\section{Wigner function of a cat state in a two-state basis}
\label{app:cat}

\subsection{General statement for two Gaussians}

Let $\hat x$ and $\hat p$ be a canonical pair, $[\hat x,\hat p]=i\hbar$. The Wigner function of a density operator $\rho$ is defined by
\begin{equation}
W(x,p)=\frac{1}{\pi\hbar}\int_{-\infty}^{\infty}dy\,
\langle x-y|\rho|x+y\rangle\,e^{2ipy/\hbar},
\label{eq:cat-def}
\end{equation}
so that $\int W\,dx\,dp=\mathrm{Tr}\,\rho=1$. Take the wave function $g(x)=(2\pi\sigma^2)^{-1/4}e^{-x^2/4\sigma^2}$, whose probability density has standard deviation $\sigma$. Two copies centred at $\pm d$, with $d>0$, have the overlap $e^{-d^2/2\sigma^2}$. The normalised even (upper sign) and odd (lower sign) cat states are therefore
\begin{equation}
\psi_\pm(x)=N_\pm\,[g(x-d)\pm g(x+d)],\qquad
N_\pm^2=\frac{1}{2\left(1\pm e^{-d^2/2\sigma^2}\right)}.
\label{eq:cat-psi}
\end{equation}

Inserted in Eq.~\eqref{eq:cat-def}, these states produce four products $g(x-y-jd)\,g(x+y-kd)$ with $j,k=\pm1$. With $x_{jk}=(j+k)d/2$ and $y'=y+(j-k)d/2$, each product is $(2\pi\sigma^2)^{-1/2}\exp\{-[(x-x_{jk})^2+y'^2]/2\sigma^2\}$. The Gaussian integral over $y'$ gives
\begin{equation}
W_{jk}=W_0(x-x_{jk},p)\,e^{-i(j-k)dp/\hbar},\qquad
W_0(x,p)=\frac{1}{\pi\hbar}\,e^{-x^2/2\sigma^2-2\sigma^2p^2/\hbar^2},
\label{eq:cat-Wjk}
\end{equation}
and the four terms add up to
\begin{equation}
W_\pm=N_\pm^2\left[W_0(x-d,p)+W_0(x+d,p)\pm2W_0(x,p)\cos\frac{2dp}{\hbar}\right].
\label{eq:cat-W}
\end{equation}
The last term is centred midway between the two Gaussians, and its cosine has the period $\Delta p=\pi\hbar/d$.

\subsection{One mode and two coherent states}

The model is a single cavity mode, represented by an inductance $L$ and a capacitance $C$. With $\hat x$ the flux and $\hat p$ the charge, $H=\hat p^2/2C+\hat x^2/2L$. The frequency is $\omega=(LC)^{-1/2}$, the impedance is $Z=(L/C)^{1/2}$, and the ground state $|0\rangle$ has the wave function $g$ with $\sigma^2=\hbar Z/2$. We work in the frame rotating at $\omega$, where free evolution leaves $\rho$ unchanged, and define
\begin{equation}
a=\frac{\hat x}{2\sigma}+\frac{i\sigma\hat p}{\hbar},\qquad
\beta=u+iv=\frac{x}{2\sigma}+\frac{i\sigma p}{\hbar},\qquad
\alpha=\frac{d}{2\sigma}.
\label{eq:cat-map}
\end{equation}
The operator $D(\beta)=\exp(\beta a^\dagger-\beta^*a)$ displaces a state by $(x,p)$. Coherent states are $|\gamma\rangle=D(\gamma)|0\rangle$, so $|{\pm\alpha}\rangle$ has the wave function $g(x\mp d)$.

The displaced parity $\Pi(\beta)=D(\beta)(-1)^{a^\dagger a}D(-\beta)$ maps the position eigenstate $|x-y\rangle$ to $e^{2ipy/\hbar}|x+y\rangle$. Equation~\eqref{eq:cat-def} is thus an expectation value,
\begin{equation}
P(\beta)\equiv\pi\hbar\,W(x,p)=\mathrm{Tr}\,[\rho\,\Pi(\beta)].
\label{eq:cat-parity}
\end{equation}
Since $\Pi(\beta)$ is Hermitian and its square is the identity, $|P|\le1$. The rule $D(\beta)|\gamma\rangle=e^{(\beta\gamma^*-\beta^*\gamma)/2}|\gamma+\beta\rangle$, applied twice, gives the first of the two relations
\begin{equation}
\Pi(\beta)|\gamma\rangle=e^{\beta^*\gamma-\beta\gamma^*}|2\beta-\gamma\rangle,\qquad
\langle\gamma'|\gamma\rangle=e^{-|\gamma|^2/2-|\gamma'|^2/2+\gamma'^*\gamma};
\label{eq:cat-rules}
\end{equation}
the second is the overlap of coherent states. A single coherent state then has $P=e^{-2|\beta-\gamma|^2}$, a Gaussian without fringes, so fringes require at least two.

In the nonorthogonal basis $(|\alpha\rangle,|{-\alpha}\rangle)$, Eq.~\eqref{eq:cat-rules} yields the overlap matrix $S_{kj}=\langle k\alpha|j\alpha\rangle$ and the parity matrix $M_{kj}=\langle k\alpha|\Pi(\beta)|j\alpha\rangle$:
\begin{equation}
S=\begin{pmatrix}1&s\\ s&1\end{pmatrix},\qquad
M=\begin{pmatrix}
e^{-2|\beta-\alpha|^2}&e^{-2|\beta|^2+4i\alpha v}\\
e^{-2|\beta|^2-4i\alpha v}&e^{-2|\beta+\alpha|^2}
\end{pmatrix},
\label{eq:cat-SM}
\end{equation}
where $s=e^{-2\alpha^2}$. We give the two components equal weights and a real coherence $c$, with $-1\le c\le1$:
\begin{equation}
\rho=\sum_{j,k}R_{jk}\,|j\alpha\rangle\langle k\alpha|,\qquad
R=\frac{1}{2(1+cs)}\begin{pmatrix}1&c\\ c&1\end{pmatrix}.
\label{eq:cat-rho}
\end{equation}
The prefactor ensures $\mathrm{Tr}\,\rho=\mathrm{Tr}\,(RS)=1$. On the coefficients of a state in this basis $\rho$ acts as $RS$, whose eigenvectors $(1,\pm1)$ are the two cat states, with eigenvalues
\begin{equation}
w_\pm=\frac{(1\pm c)(1\pm s)}{2(1+cs)}.
\label{eq:cat-weights}
\end{equation}
Hence $c=\pm1$ gives the pure states $\psi_\pm$, while $c=0$ gives the equal mixture of $|\alpha\rangle$ and $|{-\alpha}\rangle$.

The Wigner function is now the trace of a product of $2\times2$ matrices:
\begin{align}
P=\mathrm{Tr}\,(RM)
&=\frac{e^{-2|\beta-\alpha|^2}+e^{-2|\beta+\alpha|^2}+2c\,e^{-2|\beta|^2}\cos4\alpha v}{2(1+cs)}
\label{eq:cat-P}\\
&=\frac{e^{-2|\beta|^2}}{1+cs}\,\left[s\cosh4\alpha u+c\cos4\alpha v\right].
\label{eq:cat-P2}
\end{align}
Likewise, $\langle k\alpha|a^\dagger a|j\alpha\rangle=jk\,\alpha^2S_{kj}$ gives the mean photon number $\bar n=\alpha^2(1-cs)/(1+cs)$. It equals $\alpha^2\tanh\alpha^2$ for the even cat and $\alpha^2\coth\alpha^2$ for the odd cat.

\subsection{Comparison with the general statement}

The definitions \eqref{eq:cat-map} imply
\begin{equation}
2|\beta|^2=\frac{x^2}{2\sigma^2}+\frac{2\sigma^2p^2}{\hbar^2},\qquad
4\alpha v=\frac{2dp}{\hbar},\qquad
s=e^{-d^2/2\sigma^2}.
\label{eq:cat-dict}
\end{equation}
Thus $M_{kj}=\pi\hbar W_{jk}$ entry by entry, and $1/[2(1\pm s)]=N_\pm^2$. For $c=\pm1$, Eq.~\eqref{eq:cat-P} is identical to $\pi\hbar$ times Eq.~\eqref{eq:cat-W} at every $d>0$, however strongly the Gaussians overlap. The diagonal entries of $M$ supply the two peaks, and the off-diagonal entries supply the fringes.

The bracket in Eq.~\eqref{eq:cat-P2} has the minimum $s-|c|$, reached on the line $u=0$. The Wigner function therefore takes negative values if $|c|>s$ and is non-negative otherwise. For $|c|>s$ its zeros on that line obey $\cos4\alpha v=-s/c$. They repeat after $\Delta v=\pi/2\alpha$, which is $\Delta p=\hbar\,\Delta v/\sigma=\pi\hbar/d$. At the origin and half a period away from it,
\begin{equation}
P(0)=\frac{s+c}{1+cs}=w_+-w_-,\qquad
P\!\left(\frac{i\pi}{4\alpha}\right)=e^{-\pi^2/8\alpha^2}\,\frac{s-c}{1+cs}.
\label{eq:cat-points}
\end{equation}
The pure cats have $P(0)=\pm1$ and so attain the bound $|P|\le1$.

\subsection{Photon loss}

Let the mode lose photons at a rate $\kappa$ to a Markovian bath at zero temperature, according to the Lindblad equation
\begin{equation}
\dot\rho=\kappa\left(a\rho a^\dagger-\tfrac12a^\dagger a\rho-\tfrac12\rho\,a^\dagger a\right).
\label{eq:cat-lindblad}
\end{equation}
Put $\alpha_t=\alpha e^{-\kappa t/2}$ and $X_{jk}=e^{j\alpha_ta^\dagger}|0\rangle\langle0|e^{k\alpha_ta}=e^{\alpha_t^2}|j\alpha_t\rangle\langle k\alpha_t|$. The time derivative of $X_{jk}$ reproduces the last two terms of Eq.~\eqref{eq:cat-lindblad}, and $aX_{jk}a^\dagger=jk\,\alpha_t^2X_{jk}$. Consequently $f_{jk}X_{jk}$ is a solution if $\dot f_{jk}=\kappa\,jk\,\alpha_t^2f_{jk}$. Integration from $f_{jk}(0)=e^{-\alpha^2}$ shows that $|j\alpha\rangle\langle k\alpha|$ evolves into
\begin{equation}
e^{-(1-jk)(\alpha^2-\alpha_t^2)}\,|j\alpha_t\rangle\langle k\alpha_t|.
\label{eq:cat-dyad}
\end{equation}
An initially pure cat thus keeps the form \eqref{eq:cat-rho}, with $\alpha$, $c$ and $s$ replaced by $\alpha_t$ and
\begin{equation}
c_t=\pm\exp\left[-2\alpha^2(1-e^{-\kappa t})\right],\qquad
s_t=\exp\left[-2\alpha^2e^{-\kappa t}\right].
\label{eq:cat-ct}
\end{equation}
The fringe period grows as $\Delta p_t=(\pi\hbar/d)\,e^{\kappa t/2}$. The condition for negative values, $|c_t|>s_t$, becomes $e^{-\kappa t}>1/2$. Negativity therefore ends at $t_*=\kappa^{-1}\ln2$, for either parity and every $\alpha>0$.

\subsection{Numbers for a microwave cavity}

We represent a mode of an aluminium cavity by an assumed frequency $\omega/2\pi$ of 5 GHz, an assumed impedance of 50~$\Omega$ and an assumed photon lifetime $1/\kappa$ of 0.5 ms. The numbers that follow belong to this model. Each coherent component has the mean photon number $\alpha^2$ = 4, so that $\alpha$ = 2 and $s$ = 3.35 × 10⁻⁴. The even and odd cats have $\bar n$ = 3.997 and 4.003.

With $q_e$ the elementary charge and $\Phi_0=\pi\hbar/q_e$, the width is $\sigma$ = 0.0248~$\Phi_0$ and the displacement is $d$ = 0.0993~$\Phi_0$. Each component has the voltage amplitude $\omega d$ = 6.45 × 10⁻⁶ V. The fringe period in charge is $\Delta p$ = 10.07~$q_e$.

For the even cat at $x=0$, $p=\Delta p/2$, numerical integration of Eq.~\eqref{eq:cat-def} gives $\pi\hbar W$ = -0.73411, and the two-state formula \eqref{eq:cat-P} gives -0.73411. At $x=d$, $p=0$ the two values are 0.50017 and 0.50017.

Table~\ref{tab:cat-loss} follows the even cat under loss. By Eq.~\eqref{eq:cat-ct}, its coherence falls to $1/e$ at $t=-\kappa^{-1}\ln(1-1/2\alpha^2)$, which is 0.0668 ms. The last column changes sign between the last two rows, at $t_*$ = 0.347 ms.

The charge $p$ is varied along the line $x=0$ in the figure, which shows $P=\pi\hbar W$ for the even cat with initial $\alpha^2$ = 4 at the four times of the table. The fringes start with the period $\Delta p$ = 10.07~$q_e$, spread slowly, and have lost about half their height by $\kappa t$ = 0.1. Shallow negative dips remain at $\kappa t$ = 0.5, whereas at $\kappa t$ = 1, beyond $t_*$, the curve is positive everywhere.

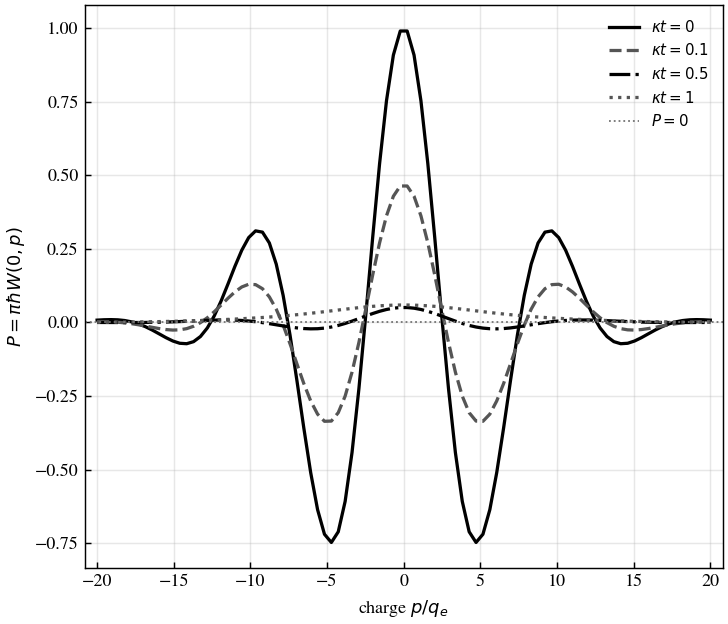

\begin{table}[h]
\centering
\caption{Even cat with initial $\alpha^2$ = 4 under photon loss, from Eqs.~\eqref{eq:cat-points} and \eqref{eq:cat-ct}.}
\label{tab:cat-loss}
\begin{tabular}{cccccc}
\hline
$\kappa t$ & $\alpha_t$ & $c_t$ & $\Delta p_t/q_e$ & $P(0)$ & $P(i\pi/4\alpha_t)$\\
\hline
0 & 2.000 & 1 & 10.07 & 1 & -0.7341\\
0.1 & 1.902 & 0.4671 & 10.58 & 0.4676 & -0.3315\\
0.5 & 1.558 & 0.0429 & 12.93 & 0.0507 & -0.0211\\
1 & 1.213 & 0.0064 & 16.60 & 0.0591 & 0.0200\\
\hline
\end{tabular}
\end{table}